# How does pipe diffusion set electromigration along a low-angle tilt boundary?

I am looking at a nickel line at 400 °C. Boundaries with a misorientation of 6° run along it, and I picture each one as a wall of edge dislocations. Every dislocation is a pipe with cross-section $A_p$ and diffusivity $D_p$, and the Burgers vector has length $b$.

How do I get from this picture to a boundary diffusivity $\delta D_{gb}$, and why should the electromigration flux grow linearly with the misorientation $\theta$? I would also like to see how many atoms per second one such boundary carries.

---

## Answer

For transport along the dislocation lines,

$$
\delta D_{gb}=\frac{2\sin(\theta/2)\,A_pD_p}{b}.
$$

The misorientation fixes how many pipes there are per unit height of boundary, and the current drives the same atomic flow through each of them. The derivation makes both statements precise.

### Premises and conventions

- The boundary is the plane $x=0$. The tilt axis and the dislocation lines point along $z$, which is also the axis of the metal line. The boundary has height $h$ along $y$. The angle $\theta$ is positive and in radians.
- The boundary is a symmetric tilt boundary made of one family of equally spaced edge dislocations. Their Burgers vectors have length $b$ and point along the boundary normal $x$. The grains have no long-range strain, so they differ by a rotation alone.
- The pipes do not overlap. Each has the same $A_p$, $D_p$ and atomic concentration $c$, whatever the spacing. Atoms outside the pipes are taken as immobile.
- Temperature, stress and composition are uniform along $z$, so the electromigration force is the only driving force.
- The current density $j$ points along $+z$. The force on an atom is $F=Z^\ast e\rho j$, with $e>0$, resistivity $\rho$ and a signed effective charge number $Z^\ast$ that contains the electron wind.
- Atomic motion in a pipe is modelled as independent jumps of length $\lambda$ along $\pm z$, with the saddle point midway between the sites.

### Step 1: count the dislocations

Take a vector of length $L$ along $y$ in the boundary. Relative to a common reference lattice, the two grains are rotated by $+\theta/2$ and $-\theta/2$. Mapping the vector back to the reference lattice through each grain gives two different vectors. With $R(\alpha)$ the rotation by $\alpha$ about $z$, their difference is

$$
\left[R(\theta/2)-R(-\theta/2)\right]\begin{pmatrix}0\\L\end{pmatrix}
=\begin{pmatrix}-2L\sin(\theta/2)\\0\end{pmatrix}.
$$

The cosine terms cancel and the sine terms add. The mismatch lies along $x$, the direction of the Burgers vectors, and its length must equal the total Burgers vector of the $n$ dislocations crossed:

$$
nb=2L\sin(\theta/2).
$$

The spacing $d=L/n$ is therefore

$$
d=\frac{b}{2\sin(\theta/2)} .
$$

### Step 2: find the drift in one pipe

Without a force, an atom jumps forward at rate $\Gamma$ and backward at rate $\Gamma$. In a time $t$ it makes $2\Gamma t$ jumps on average. The jumps are independent, so their mean squares add:

$$
\langle z^2\rangle=2\Gamma t\lambda^2=2D_pt
\quad\Longrightarrow\quad D_p=\Gamma\lambda^2 .
$$

The force does work $F\lambda/2$ on the way to the saddle point. This lowers the forward barrier and raises the backward barrier by that amount, so

$$
\Gamma_\pm=\Gamma\exp\left(\pm\frac{F\lambda}{2k_BT}\right).
$$

The mean velocity is the jump length times the difference of the rates:

$$
v=\lambda(\Gamma_+-\Gamma_-)
=\frac{2D_p}{\lambda}\sinh\left(\frac{F\lambda}{2k_BT}\right).
$$

For $|F|\lambda\ll 2k_BT$ the hyperbolic sine reduces to its argument, and the jump length drops out:

$$
v=\frac{D_pF}{k_BT}.
$$

One pipe then carries $cA_pv$ atoms per unit time.

### Step 3: replace the pipes by a slab

A boundary of height $h$ contains $h/d$ pipes, counted as an average. Its atomic flow along $z$ is

$$
\dot N=\frac{h}{d}\,cA_p\frac{D_pF}{k_BT}.
$$

Now define an equivalent uniform slab of thickness $\delta$ and diffusivity $D_{gb}$, with the same $c$ and $F$. Its cross-section is $h\delta$, so it carries

$$
\dot N=h\delta\,c\,\frac{D_{gb}F}{k_BT}.
$$

Equating the two flows cancels $h$, $c$, $F$ and $k_BT$:

$$
\boxed{\;\delta D_{gb}=\frac{A_pD_p}{d}
=\frac{2\sin(\theta/2)\,A_pD_p}{b}\;}
$$

The flow fixes the product $\delta D_{gb}$. Choosing a thicker slab lowers $D_{gb}$ in proportion and leaves the transport unchanged.

### Step 4: insert the electromigration force

With $F=Z^\ast e\rho j$, the flow per unit height of boundary is

$$
\frac{\dot N}{h}
=\frac{2\sin(\theta/2)\,A_p}{b}\;
\frac{cD_pZ^\ast e\rho j}{k_BT}.
$$

A negative $Z^\ast$ gives a negative $\dot N$: atoms then move against $j$, which is the direction of electron flow.

### Step 5: take the small-angle limit

From $1-\cos u=2\sin^2(u/2)\le u^2/2$, integration from $0$ to $\theta/2$ gives $\sin(\theta/2)\ge\theta/2-\theta^3/48$. Together with $\sin(\theta/2)\le\theta/2$ this yields

$$
0\le\theta-2\sin(\theta/2)\le\frac{\theta^3}{24}.
$$

Replacing $2\sin(\theta/2)$ by $\theta$ thus changes it by at most a fraction $\theta^2/24$ of $\theta$, and

$$
\delta D_{gb}\simeq\frac{\theta A_pD_p}{b},
\qquad
\frac{\dot N}{h}\simeq\theta\,\frac{A_p}{b}\,
\frac{cD_pZ^\ast e\rho j}{k_BT}.
$$

At fixed $T$, $j$ and pipe properties, the flux is linear in $\theta$ because the number of pipes per unit height is linear in $\theta$.

The premise of separate pipes bounds the angle. For circular pipes of radius $r_p$ it requires $2r_p<d$, or $\sin(\theta/2)<b/(4r_p)$.

### What if the lines are not parallel to the current?

Let the force lie in the boundary plane at an angle $\varphi$ to the dislocation lines. The component that drives atoms along a pipe is $F\cos\varphi$. Projecting the resulting flux back onto the force direction gives a second factor $\cos\varphi$. The flux component along the force therefore scales as $\cos^2\varphi$, and it vanishes in this model when the force is perpendicular to the lines. The boxed law is the case $\varphi=0$.

### Numbers for your geometry

I use a model fcc metal line at your temperature and misorientation. The pipe and transport parameters below are assumed, so the results belong to this model and are not measured properties of nickel.

| Quantity | Value | Status |
|---|---:|---|
| Temperature $T$ | 673.15 K | given |
| Misorientation $\theta$ | 6° | given |
| Current density $j$ | 1.0 × 10¹⁰ A/m² | chosen condition |
| Boundary height $h$ | 100 nm | chosen size |
| Line width $w$ | 100 nm | chosen size |
| Burgers vector length $b$ | 0.25 nm | assumed |
| Pipe radius $r_p$ | 0.50 nm | assumed |
| Pipe diffusivity $D_p$ | 1.0 × 10⁻¹⁷ m²/s | assumed |
| Effective charge number $Z^\ast$ | −5 | assumed |
| Resistivity $\rho$ | 3.0 × 10⁻⁷ Ω m | assumed |

**Spacing.** The dislocations are $d=$ 2.39 nm apart. This exceeds the pipe diameter of 1 nm, so the pipes are separate. In this model they would touch at 14.4°.

**Boundary diffusivity.** The pipe area is $A_p=\pi r_p^2=$ 0.785 nm², which gives

$\delta D_{gb}=$ 3.29 × 10⁻²⁷ m³/s.

The linear form $\theta A_pD_p/b$ is larger by a fraction of 4.6 × 10⁻⁴.

**Force.** The magnitude of the force is $|F|=$ 15000 eV/m. With $\lambda=b$, the ratio $|F|\lambda/(2k_BT)$ is 3.2 × 10⁻⁵, so the condition of Step 2 is met.

**Atomic flow.** Let the Burgers vector be the nearest-neighbour vector of the fcc lattice. The cubic cell then has edge $\sqrt2\,b$ and holds four atoms, so $c=4/(\sqrt2\,b)^3=\sqrt2/b^3=$ 9.05 × 10²⁸ m⁻³. The boundary carries

$|\dot N|=$ **7.70 atoms per second**,

directed against $j$ because $Z^\ast$ is negative. This flow is shared by an average of 41.9 pipes, each carrying 0.184 atoms per second.

Step 5 is illustrated by the plot of $|\dot N|$ from the full sine law against $\theta$, with temperature, current density, boundary height and pipe properties held at the values in the table. The curve is visibly a straight line through the origin all the way to 14°, just below the angle at which the pipes would touch.

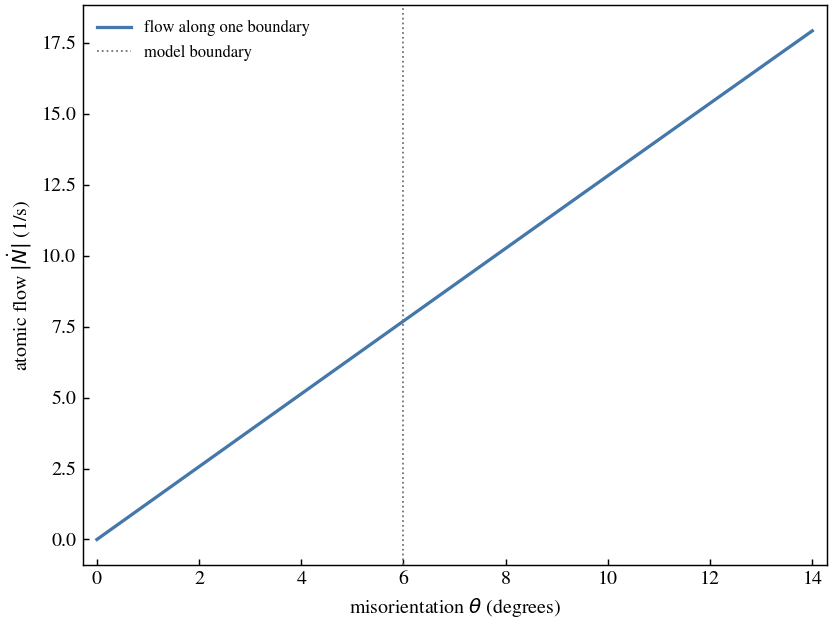

**Drift averaged over the line.** If the line contains one such boundary, dividing by $cwh$ gives a mean drift speed of

$$
|\bar v|=\frac{|\dot N|}{cwh}=\frac{\delta D_{gb}}{w}\,\frac{|F|}{k_BT},
$$

which is 8.50 × 10⁻¹⁵ m/s for the model line.